# Electron-temperature error of fluorine–argon actinometry

**Result.** Let the electron temperature inserted in the evaluation differ from the true value $T$ by a small $\delta T$. The inferred density of atomic fluorine then carries the fractional error

$$
\frac{\delta n_F}{n_F}=-\frac{E_F-E_{Ar}}{T^2}\,\delta T ,
$$

where $E_F$ and $E_{Ar}$ are the excitation energies of the two emitting levels. Its magnitude is $(E_F-E_{Ar})\,|\delta T|/T^2$ for $E_F>E_{Ar}$.

## 1. Conventions and premises

Setting: gas from a remote fluorine source flows toward a chamber. On the way, a small monitoring discharge excites it. A known trace of argon is present. One fluorine line and one argon line are recorded.

- $T$ is Boltzmann's constant times the electron temperature, so $T$ is an energy. Both $T$ and $E_X$ are stated in eV.
- $X$ stands for F or Ar. $n_X$ is the density of ground-state atoms, $n_X^*$ that of atoms in the emitting level, $n_e$ that of electrons.
- $E_X$ is the energy of the emitting level above the ground state.
- $T_a$ is the temperature assumed in the evaluation, and $\delta T=T_a-T$. A positive $\delta T$ means that the temperature is overestimated.
- $\Delta=E_F-E_{Ar}$, taken as positive.

Premises:

1. The viewed plasma is steady and uniform. Both lines are collected from the same volume $V$, and the light leaves it without reabsorption.
2. Each emitting level is filled by direct electron impact on ground-state atoms. Cascades, stepwise excitation and excitation by breakup of fluorine-containing molecules are set to zero.
3. Each emitting level is emptied with a total frequency $\nu_X$, the sum of radiative decay and collisional quenching. The frequency $\nu_X$ is known.
4. The electrons have a Maxwellian energy distribution, and the atoms are at rest relative to them.
5. The direct-excitation rate coefficients have the form
$$
k_X(T)=A_X\,g(T)\,e^{-E_X/T},
$$
with constants $A_X$ and one function $g(T)>0$ common to both species.
6. The argon density, the signals and all constants are free of error. The assumed temperature is the one wrong input.

## 2. From rate balance to signal ratio

Premises 2 and 3 give the balance of the emitting level:

$$
\frac{dn_X^*}{dt}=k_X(T)\,n_e n_X-\nu_X n_X^* .
$$

In the steady state the left side is zero, hence

$$
n_X^*=\frac{k_X(T)\,n_e n_X}{\nu_X}.
$$

Let $a_X$ be the radiative transition frequency of the recorded line, and $\eta_X$ the fraction of its photons that is counted. The count rate is

$$
S_X=\eta_X V a_X n_X^*
=\eta_X V\,\frac{a_X}{\nu_X}\,k_X(T)\,n_e n_X .
$$

Divide the fluorine signal by the argon signal. The common factors $V$ and $n_e$ cancel:

$$
\frac{S_F}{S_{Ar}}
=H\,\frac{n_F}{n_{Ar}}\,\frac{k_F(T)}{k_{Ar}(T)},
\qquad
H=\frac{\eta_F a_F/\nu_F}{\eta_{Ar}a_{Ar}/\nu_{Ar}} .
$$

The electron density has dropped out. The electron temperature remains through the ratio of the rate coefficients.

## 3. A cross section that satisfies premise 5

Premise 5 can be met by an explicit model. Let $u$ be the electron energy and $m$ the electron mass. The Maxwellian distribution of energies, normalised to one, is

$$
f(u)=\frac{2}{\sqrt{\pi}}\,T^{-3/2}\,\sqrt{u}\;e^{-u/T}.
$$

The electron speed is $\sqrt{2u/m}$. Averaging cross section times speed gives

$$
k_X(T)=\int_{E_X}^{\infty}\sigma_X(u)\sqrt{\frac{2u}{m}}\,f(u)\,du
=\sqrt{\frac{8}{\pi m}}\;T^{-3/2}\int_{E_X}^{\infty}u\,\sigma_X(u)\,e^{-u/T}\,du .
$$

Choose the threshold cross section

$$
\sigma_X(u)=s_X\left(1-\frac{E_X}{u}\right)\quad (u\ge E_X),
\qquad \sigma_X(u)=0\quad (u<E_X).
$$

Then $u\,\sigma_X=s_X(u-E_X)$. With $w=u-E_X$ the integral becomes

$$
s_X e^{-E_X/T}\int_0^\infty w\,e^{-w/T}\,dw=s_X T^2e^{-E_X/T}.
$$

Therefore

$$
k_X(T)=s_X\sqrt{\frac{8T}{\pi m}}\;e^{-E_X/T}.
$$

This is premise 5 with $g(T)=\sqrt T$ and $A_X=s_X\sqrt{8/(\pi m)}$. The strengths $s_F$ and $s_{Ar}$ may differ, since they enter the constants $A_X$ alone.

## 4. The density inferred with a wrong temperature

The evaluation solves the signal ratio for the fluorine density, but inserts $T_a$:

$$
n_F^{(a)}=\frac{n_{Ar}}{H}\,\frac{S_F}{S_{Ar}}\,
\frac{k_{Ar}(T_a)}{k_F(T_a)} .
$$

The measured ratio $S_F/S_{Ar}$ was produced at the true temperature. Insert its expression from section 2:

$$
\frac{n_F^{(a)}}{n_F}
=\frac{k_F(T)}{k_{Ar}(T)}\,\frac{k_{Ar}(T_a)}{k_F(T_a)} .
$$

By premise 5,

$$
\frac{k_F(T)}{k_{Ar}(T)}=\frac{A_F}{A_{Ar}}\,e^{-\Delta/T},
\qquad
\frac{k_{Ar}(T_a)}{k_F(T_a)}=\frac{A_{Ar}}{A_F}\,e^{+\Delta/T_a}.
$$

In each ratio the common function $g$ cancels at its own temperature. In the product the constants $A_X$ cancel as well:

$$
\frac{n_F^{(a)}}{n_F}
=\exp\left[\Delta\left(\frac1{T_a}-\frac1T\right)\right]
=\exp\left[-\frac{\Delta\,\delta T}{T\,(T+\delta T)}\right].
$$

This holds for every $\delta T>-T$ under the premises, without an expansion.

## 5. Small temperature error

Define the fractional density error

$$
r=\frac{n_F^{(a)}}{n_F}-1 .
$$

Expand the exponent in $\delta T$:

$$
\Delta\left(\frac{1}{T+\delta T}-\frac1T\right)
=-\frac{\Delta}{T^2}\,\delta T+\frac{\Delta}{T^3}\,\delta T^2+O(\delta T^3).
$$

Insert this into $e^x-1=x+x^2/2+O(x^3)$:

$$
r=-\frac{\Delta}{T^2}\,\delta T
+\left(\frac{\Delta}{T^3}+\frac{\Delta^2}{2T^4}\right)\delta T^2
+O(\delta T^3).
$$

The first term is the stated result.

**Sign.** For $\Delta>0$ the ratio $k_F/k_{Ar}\propto e^{-\Delta/T}$ rises with temperature. An overestimated $T_a$ credits fluorine with too large a relative excitation rate, so fewer atoms are needed to explain the signal. The inferred density is too low. An underestimated $T_a$ makes it too high.

**Scaling.** The linear term depends on the difference of the excitation energies and not on either energy alone. At fixed $\Delta$ and fixed $\delta T$ it grows as $1/T^2$ when the discharge gets colder. At fixed relative error $\delta T/T$ it grows as $1/T$, because

$$
|r|\simeq\frac{\Delta}{T}\,\frac{|\delta T|}{T}.
$$

**Position of the linear value.** Take $0<d<T$ and compare $\delta T=+d$ with $\delta T=-d$. Put

$$
L=\frac{\Delta d}{T^2},\qquad
y_+=\frac{\Delta d}{T(T+d)},\qquad
y_-=\frac{\Delta d}{T(T-d)} .
$$

The denominators give $y_+<L<y_-$. For positive $y$ one has $1-e^{-y}<y<e^y-1$. Hence

$$
|r(+d)|=1-e^{-y_+}<y_+<L<y_-<e^{y_-}-1=r(-d).
$$

The linear value lies between the two finite errors. Underestimating the temperature by $d$ does more harm than overestimating it by $d$.

## 6. Temperature tolerance

Let the permitted density error be $|r|\le\rho$ with $0<\rho<1$. Take the logarithm of the formula in section 4:

$$
\frac1{T_a}=\frac1T+\frac{\ln(1+r)}{\Delta}.
$$

The right side increases with $r$, so $T_a$ decreases with $r$. The limits follow from $r=+\rho$ and $r=-\rho$:

$$
T_{\min}=\frac{T}{1+(T/\Delta)\ln(1+\rho)},
\qquad
T_{\max}=\frac{T}{1+(T/\Delta)\ln(1-\rho)} .
$$

The upper limit requires a positive denominator, that is $-\ln(1-\rho)<\Delta/T$. For small $\rho$ both limits lie at the distance $\rho T^2/\Delta$ from $T$, in agreement with the linear result.

## 7. What the common prefactor contributes

Drop premise 5 and keep a Maxwellian with any cross section that is bounded by a power of $u$ and not zero throughout. Write

$$
J_X(T)=\int_0^\infty u\,\sigma_X(u)\,e^{-u/T}\,du,
\qquad k_X\propto T^{-3/2}J_X(T).
$$

Since $\partial e^{-u/T}/\partial T=(u/T^2)\,e^{-u/T}$,

$$
\frac{d\ln k_X}{dT}=\frac{\langle u\rangle_X-\tfrac32T}{T^2},
\qquad
\langle u\rangle_X=\frac{\int_0^\infty u^2\sigma_X e^{-u/T}du}{\int_0^\infty u\,\sigma_X e^{-u/T}du}.
$$

Here $\langle u\rangle_X$ is the mean energy of those electrons that excite species $X$, taken before the collision. The density ratio of section 4, before premise 5 was inserted, gives to first order

$$
r\simeq-\frac{d}{dT}\ln\frac{k_F}{k_{Ar}}\;\delta T
=-\frac{\langle u\rangle_F-\langle u\rangle_{Ar}}{T^2}\,\delta T .
$$

The term $\tfrac32T$ has cancelled. Two cases follow.

**Cross section of section 3.** With $u\,\sigma_X\propto u-E_X$,

$$
\langle u\rangle_X=\frac{E_XT^2+2T^3}{T^2}=E_X+2T .
$$

The difference of the means is $\Delta$, and the stated result returns.

**Linear onset.** With $\sigma_X\propto u-E_X$ above threshold, the substitution $w=u-E_X$ gives

$$
\langle u\rangle_X=\frac{E_X^2+4E_XT+6T^2}{E_X+2T}
=E_X+2T+\frac{2T^2}{E_X+2T}.
$$

The last term differs between the species. The difference of the means is

$$
\langle u\rangle_F-\langle u\rangle_{Ar}=K\Delta,
\qquad
K=1-\frac{2T^2}{(E_F+2T)(E_{Ar}+2T)} .
$$

Because both brackets exceed $2T$, the factor obeys $\tfrac12<K<1$. The linear error keeps its sign and is reduced by the factor $K$.

## 8. Consequence for radical transport

Let $n_1$ be the fluorine density at the source exit and $n_2$ the density at the monitoring discharge. Define the transport loss exponent $\Lambda=\ln(n_1/n_2)$.

If $n_1$ is known independently and $n_2$ comes from actinometry, the inferred exponent is $\Lambda_a=\ln(n_1/n_2^{(a)})$. Section 4 gives

$$
\Lambda_a-\Lambda=-\ln(1+r)=\frac{\Delta\,\delta T}{T\,T_a}.
$$

The shift is additive and does not depend on $\Lambda$. An overestimated electron temperature therefore appears as extra radical loss in the line.

If both densities come from actinometry with one assumed $T_a$, while the discharges have true temperatures $T_1$ and $T_2$, each density carries the factor $\exp[\Delta(1/T_a-1/T_i)]$. Then

$$
\Lambda_a-\Lambda=\Delta\left(\frac1{T_2}-\frac1{T_1}\right).
$$

The assumed temperature cancels. For $T_1=T_2$ the shift is zero, and the loss exponent is recovered although both densities are wrong.

## 9. Numerical illustration

The monitoring discharge has the true electron temperature $T=$ 1.5 eV. The evaluation misses it by $d=$ 0.1 eV. The model levels have the assumed energies $E_F=$ 14.7 eV and $E_{Ar}=$ 13.5 eV. The numbers below are results of this model.

The energy difference is $\Delta=$ 1.2 eV. The linear result gives

$$
|r|\simeq\frac{\Delta d}{T^2},
$$

which is 5.33 %.

The formula of section 4 gives the finite errors. For a made-up true density $n_F=$ 2 × 10¹³ cm$^{-3}$ the inferred densities are:

| assumed $T_a$ (eV) | error $r$ (%) | inferred $n_F^{(a)}$ (cm$^{-3}$) |
|---|---|---|
| 1.4 | 5.88 | 2.12 × 10¹³ |
| 1.6 | −4.88 | 1.90 × 10¹³ |

The linear value lies between the two magnitudes, as section 5 requires.

The finite error touches the linear result at the true temperature and lies above it on both sides, with the wider gap where the temperature is underestimated. The figure shows both errors against the assumed temperature $T_a$, with $T=$ 1.5 eV and $\Delta=$ 1.2 eV held fixed.

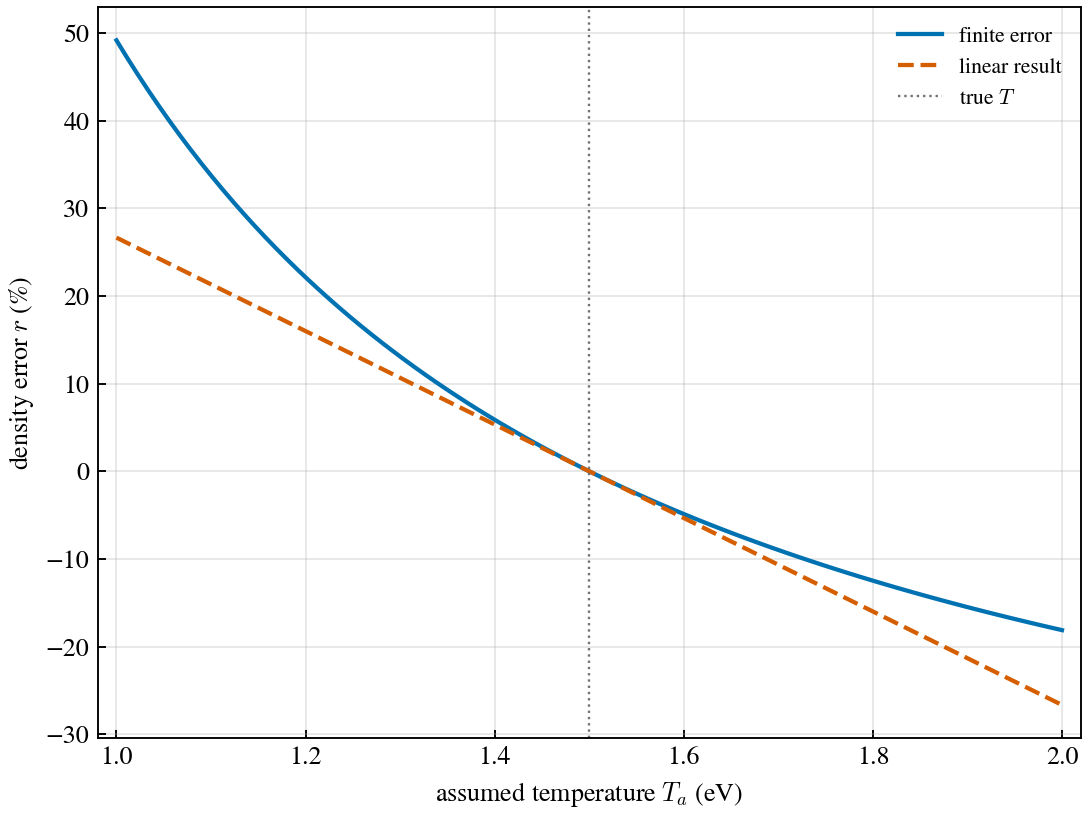

With linear-onset cross sections the factor is $K=$ 0.985, and the linear error becomes 5.25 %.

For a permitted density error $\rho=$ 0.1, the assumed temperature must lie between 1.34 eV and 1.73 eV.

If the source-exit density is known independently, the overestimate of $T$ by $d$ raises the inferred loss exponent $\Lambda$ by 0.0500. The monitor then reports a fluorine density that is 4.88 % too low.